## Premises and conventions

Two equal wafers are bonded face to face. A blade between them holds a crack open. The derivation rests on these premises:

1. Each wafer is a beam (an "arm") of thickness $d$ and Young's modulus $E$, free of transverse stress across its width. It obeys Bernoulli–Euler kinematics: cross-sections stay plane and normal to the midplane, so shear strain is zero. Slopes are small.
2. Forces and energies are taken per unit width. The bending stiffness of one arm is then $D = E d^3/12$.
3. The coordinate $x$ runs along the bond plane, with $x=0$ at the crack tip, $x>0$ in the bonded part and the blade contact at $x=-L$. The bonded part extends to $x\to\infty$.
4. The deflection $w(x)$ is the displacement of one arm's midplane away from the bond plane. The other arm is its mirror image.
5. For $x>0$ each arm rests on a Winkler foundation, which pulls it back with a force $k w$ per area. The law is linear and holds in tension and compression. For $-L<x<0$ there is no foundation.
6. The blade is frictionless and separates the arms by $h$ at the contact line. Local indentation is left out, so $w(-L)=h/2$ for each arm.

The energy release rate $G$ is the elastic energy of both arms and both foundations that is released per unit of newly separated bond area. This area is counted once, although two surfaces form.

## Equations of equilibrium

Let $P$ be the outward force per width that the blade exerts on one arm. The potential energy of that arm and its foundation is

$$\Pi=\int_{-L}^{\infty}\frac{D}{2}\,(w'')^2\,dx+\int_0^{\infty}\frac{k}{2}\,w^2\,dx-P\,w(-L).$$

In equilibrium $\Pi$ is stationary under variations $\delta w$ that are continuous and have a continuous slope. Two integrations by parts of the bending term give the field equations

$$D w''''=0\quad(-L<x<0),\qquad D w''''+k w=0\quad(x>0).$$

The boundary terms at the blade give

$$w''(-L)=0,\qquad D w'''(-L)=P .$$

The boundary terms at $x=0$ require $w''$ and $w'''$ to be continuous there. Integrating the first field equation from the blade therefore yields

$$D w''(x)=P\,(x+L)\quad(-L\le x\le 0), \tag{1}$$

and at the crack tip

$$D w''(0)=PL,\qquad D w'''(0)=P. \tag{2}$$

## Deflection of the bonded part

The trial solution $e^{mx}$ in the foundation equation requires $m^4=-k/D$. Define the length $a$ by $a^4=4D/k$, which with $D=Ed^3/12$ is

$$a=\left(\frac{E d^3}{3k}\right)^{1/4}. \tag{3}$$

Then $m^4=-4/a^4$. Since $(1+i)^4=-4$, the four roots are $m=(\pm1\pm i)/a$. The deflection must vanish for $x\to\infty$, which removes the two growing solutions. What remains is

$$w(x)=e^{-x/a}\left[A\cos\frac{x}{a}+B\sin\frac{x}{a}\right]\quad(x\ge 0).$$

Differentiation at $x=0$ gives

$$w'(0)=\frac{B-A}{a},\qquad w''(0)=-\frac{2B}{a^2},\qquad w'''(0)=\frac{2(A+B)}{a^3}.$$

The conditions (2) fix the constants:

$$B=-\frac{P L a^2}{2D},\qquad A=\frac{P a^3}{2D}-B=\frac{P a^2(L+a)}{2D}.$$

The arm is thus displaced and inclined at the crack tip, where a built-in arm would have zero displacement and zero slope:

$$w(0)=\frac{P a^2(L+a)}{2D},\qquad -w'(0)=\frac{P a\,(2L+a)}{2D}. \tag{4}$$

## Deflection at the blade

Taylor's theorem with integral remainder, taken from $x=0$ back to $x=-L$, reads

$$w(-L)=w(0)-L\,w'(0)+\int_{-L}^{0}(x+L)\,w''(x)\,dx .$$

By (1) the integral equals $(P/D)\int_{-L}^0 (x+L)^2dx=PL^3/(3D)$. With (4),

$$w(-L)=\frac{P}{D}\left[\frac{a^3}{2}+a^2L+aL^2+\frac{L^3}{3}\right].$$

Three times the bracket is $L^3+3aL^2+3a^2L+\tfrac32a^3$, which is $(L+a)^3+\tfrac12a^3$. The compliance of one arm, $C=w(-L)/P$, is therefore

$$C=\frac{(L+a)^3+a^3/2}{3D}. \tag{5}$$

## Energy release rate

The system is linear, so the energy stored in one arm and its foundation equals the work of slow loading, $\tfrac12P\,w(-L)=w(-L)^2/(2C)$. With $w(-L)=h/2$, both arms together store

$$U=2\cdot\frac{(h/2)^2}{2C}=\frac{h^2}{4C}.$$

Let the crack advance while the blade stays in place. The opening $h$ is then fixed, the blade does no work, and the released energy comes from $U$ alone:

$$G=-\left(\frac{\partial U}{\partial L}\right)_h=\frac{h^2}{4C^2}\,\frac{dC}{dL}.$$

From (5), $dC/dL=(L+a)^2/D$. Hence

$$G=\frac{9D h^2 (L+a)^2}{4\left[(L+a)^3+a^3/2\right]^2},$$

and inserting $D=Ed^3/12$ gives the result

$$\boxed{\,G=\frac{3E d^3h^2\,(L+a)^2}{16\left[(L+a)^3+a^3/2\right]^2}\,} \tag{6}$$

**Check from the crack tip.** When the crack advances by $dL$, the foundation elements at the tip are cut. Each of the two holds the energy $\tfrac12 k\,w(0)^2$ per area, so the release rate must be $k\,w(0)^2$. With $k=4D/a^4$ and (4),

$$k\,w(0)^2=\frac{4D}{a^4}\cdot\frac{P^2a^4(L+a)^2}{4D^2}=\frac{P^2(L+a)^2}{D}.$$

Substituting $P=h/(2C)$ turns this into $h^2(L+a)^2/(4C^2D)$, which is the expression that led to (6).

## Foundation stiffness

The value of $k$ follows from one further premise: the foundation's compliance is that of the wafer material between the midplane and the bond plane, and the bonded interface adds none. This layer has thickness $d/2$. If it is strained uniformly under uniaxial stress, a midplane displacement $w$ produces the strain $2w/d$ and the stress $2Ew/d$. Thus

$$k=\frac{2E}{d},\qquad a^4=\frac{E d^3}{3}\cdot\frac{d}{2E}=\frac{d^4}{6},\qquad a=\frac{d}{6^{1/4}}. \tag{7}$$

The length $a$ is 0.639 times the wafer thickness, and the modulus has dropped out of it.

## Consequences

**Rigid foundation.** For $k\to\infty$ at fixed $L$, (3) gives $a\to0$, and (6) becomes the formula for arms built in at the crack tip:

$$G_0=\frac{3E d^3h^2}{16L^4}. \tag{8}$$

**Vanishing crack length.** For $L\to0$ at fixed $a$, (6) tends to $Ed^3h^2/(12a^4)=kh^2/4$. This is $k\,w(0)^2$ with $w(0)=h/2$, as it must be when the blade sits at the tip.

**Size of the correction.** With $s=a/L$, the ratio of (6) to (8) is

$$\frac{G}{G_0}=\frac{(1+s)^2}{\left[(1+s)^3+s^3/2\right]^2}=1-4s+10s^2-21s^3+\dots \tag{9}$$

For $s>0$ the denominator exceeds $(1+s)^6$, so $G/G_0<(1+s)^{-4}<1$. The built-in formula therefore overestimates the energy release rate at a given crack length. Replacing $L$ by $L+a$ in (8) gives the ratio $(1+s)^{-4}=1-4s+10s^2-20s^3+\dots$, which departs from (9) first in the third order.

The ratio $G/G_0$ rises steeply while the crack is only a few wafer thicknesses long, then approaches 1 slowly; at $L=10d$ it is still only 0.780. The plot shows (9) against $L/d$, with the foundation length held at $a=d/6^{1/4}$ from (7).

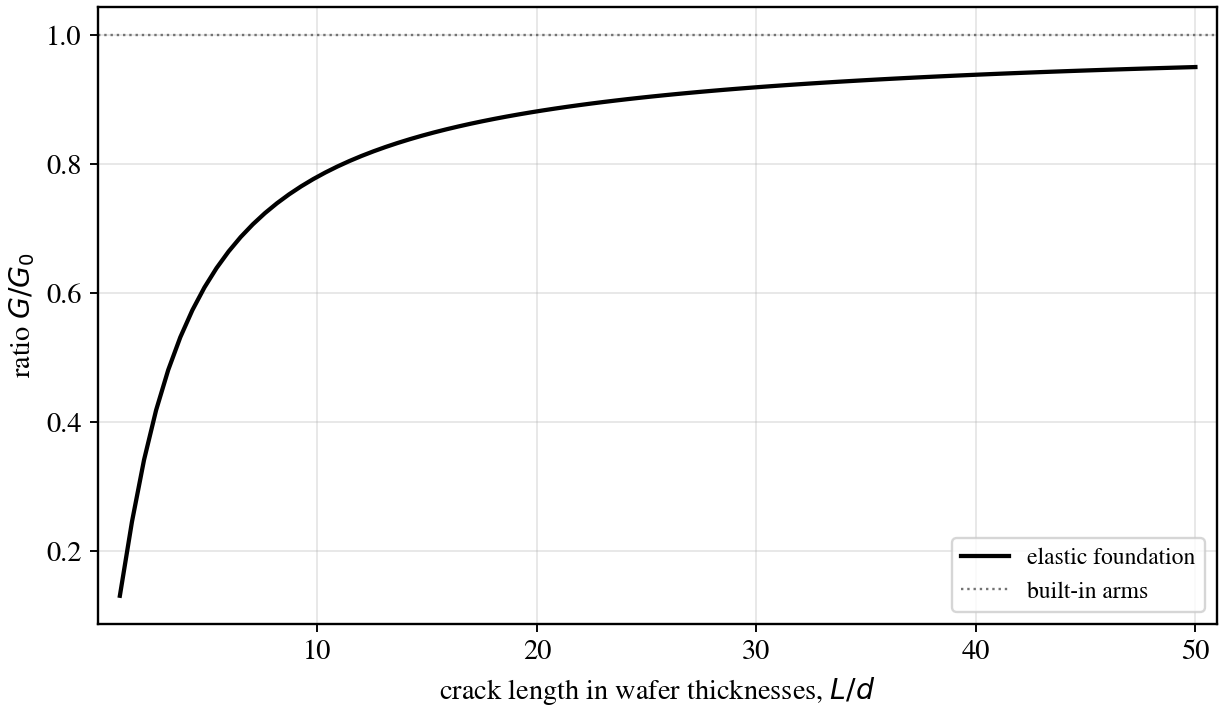

**Arrest of the crack.** Logarithmic differentiation of (6) at fixed $h$ gives

$$\frac{\partial\ln G}{\partial L}=\frac{a^3-4(L+a)^3}{(L+a)\left[(L+a)^3+a^3/2\right]}<0,$$

because $L+a\ge a$. The energy release rate falls as the crack grows. If growth requires $G$ to reach a constant bond energy $\Gamma$ per bond area, a crack driven forward by the blade stops where $G=\Gamma$. Equation (6) then converts the measured length $L$ into $\Gamma$, and the energy per created surface is $\Gamma/2$.

## Numerical illustration

Consider a model pair of silicon carbide wafers, bonded and annealed at high temperature, each 350 µm thick. The wafers are treated as isotropic with an assumed Young's modulus of 400 GPa. A blade of thickness 20 µm holds open an arrested crack of length 4 mm, which is 11.4 wafer thicknesses. The results belong to this model.

Equation (7) gives $k=$ 2.29 × 10¹⁵ N/m³ and $a=$ 0.224 mm, so that $s=a/L=$ 0.0559. The two formulas then yield:

| Quantity | Value |
|---|---|
| Built-in arms, $G_0$ from (8) | 5.02 J/m² |
| Elastic foundation, $G$ from (6) | 4.04 J/m² |
| Ratio $G/G_0$ | 0.804 |
| Energy per created surface, $G/2$ | 2.02 J/m² |

The built-in formula overestimates the bond energy of the model pair by 24.3 %. Using (8) with $L+a$ in place of $L$ leaves an overestimate of 0.015 %.

The tip check can be repeated in numbers. From (5), the blade force per width is $P=h/(2C)=$ 569 N/m. Equation (4) then gives a midplane displacement at the tip of $w(0)=$ 42.0 nm, and $k\,w(0)^2=$ 4.04 J/m² reproduces the corrected energy release rate. For this model pair the bond energy is $\Gamma=$ 4.04 J/m².